# From what energy does the hydrogen tail formula hold?

When light ionises hydrogen from its ground state, the oscillator strength per unit energy, $df/dE$, falls at high energy as $128/(3\pi k^7)$. Here $k$ is the wave number of the outgoing electron in atomic units, so its kinetic energy is $E=k^2/2$ hartree, with 1 hartree = 27.2 eV. We want the energies at which this formula, or the same formula times $(1-\pi/k)$, is good to 10 %. The exact reference is the nonrelativistic dipole result for a fixed nucleus.

**Readings.** In panel (b), follow the dotted line at 10 % to its two crossings:

- dashed orange curve: $k=7.2\pm0.3$
- solid black curve: $k=33\pm2$

Both curves keep falling to the right, so each crossing is the lower end of a useful range.

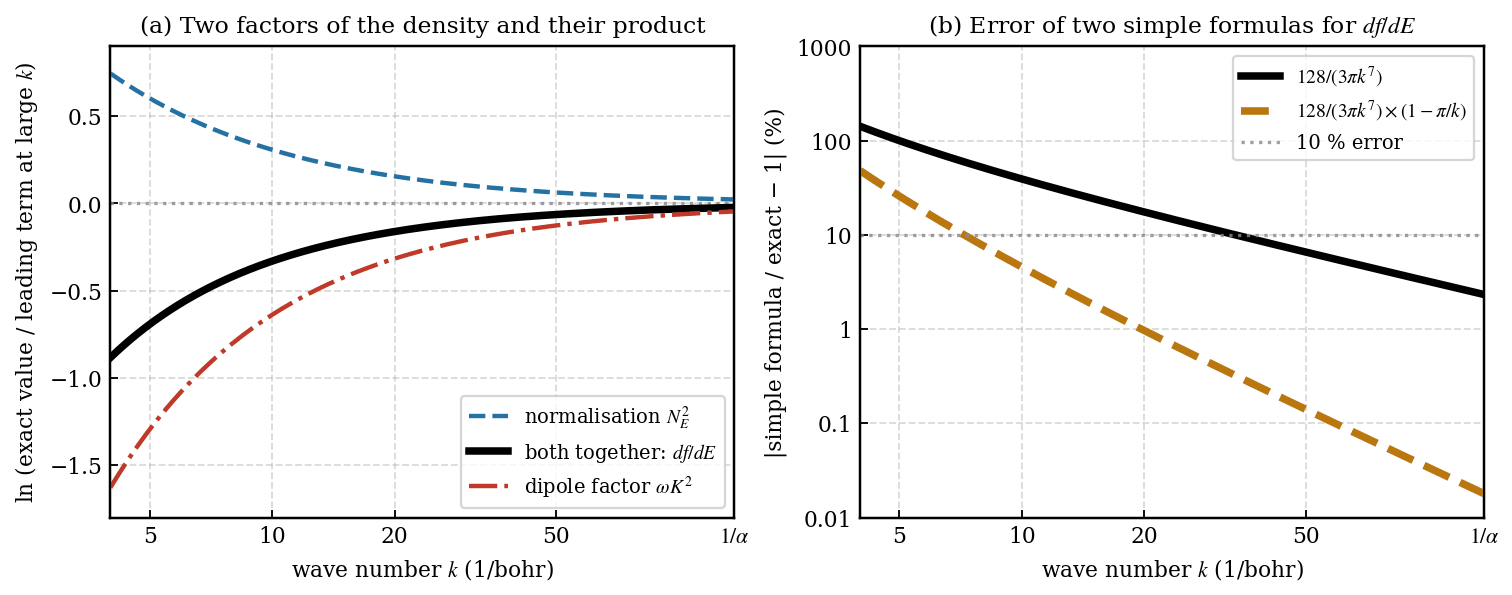

**Conversion to energy.** Since $E\propto k^2$, relative reading errors double:

$$E_{\text{orange}}=\frac{7.2^2}{2}\times27.2\ \text{eV}\approx0.71\pm0.06\ \text{keV}$$

$$E_{\text{black}}=\frac{33^2}{2}\times27.2\ \text{eV}\approx15\pm2\ \text{keV}$$

One extra factor lowers the starting energy about twentyfold: $(33/7.2)^2\approx21\pm3$.

**Why that factor works.** In panel (a), compare the height of the blue curve at $k=10$ with the depth of the red one. To first order in $1/k$, the continuum normalisation contributes $+\pi/k$ and the dipole factor $-2\pi/k$. Their sum, $-\pi/k$, is the correction in the orange formula. It is also why the black curve comes down so slowly: an error of order $\pi/k$ reaches 10 % only when $k$ is above 30.

**The upper end.** Neither curve climbs back to 10 % before the right edge of the plot. That edge is $k=1/\alpha\approx137$, with $\alpha$ the fine-structure constant, or about 255 keV. There $k$ equals the speed of light in atomic units, and the nonrelativistic reference no longer describes the atom. Panel (b) measures errors against that reference, so it shows where each formula becomes good, but not where a real atom departs from both. That point lies below 255 keV, and finding it takes a relativistic calculation.

**Result.**

| Formula | Electron energies with at most 10 % error against the nonrelativistic result |
|---|---|
| $128/(3\pi k^7)$ | about 15 keV to the edge of the plot, 255 keV |
| $128/(3\pi k^7)\times(1-\pi/k)$ | about 0.7 keV to the edge of the plot, 255 keV |

The choice between the formulas matters most from about 0.7 to 15 keV. Over that stretch, more than a decade in energy, the bare power law misses the 10 % target and the factor $(1-\pi/k)$ is enough to meet it.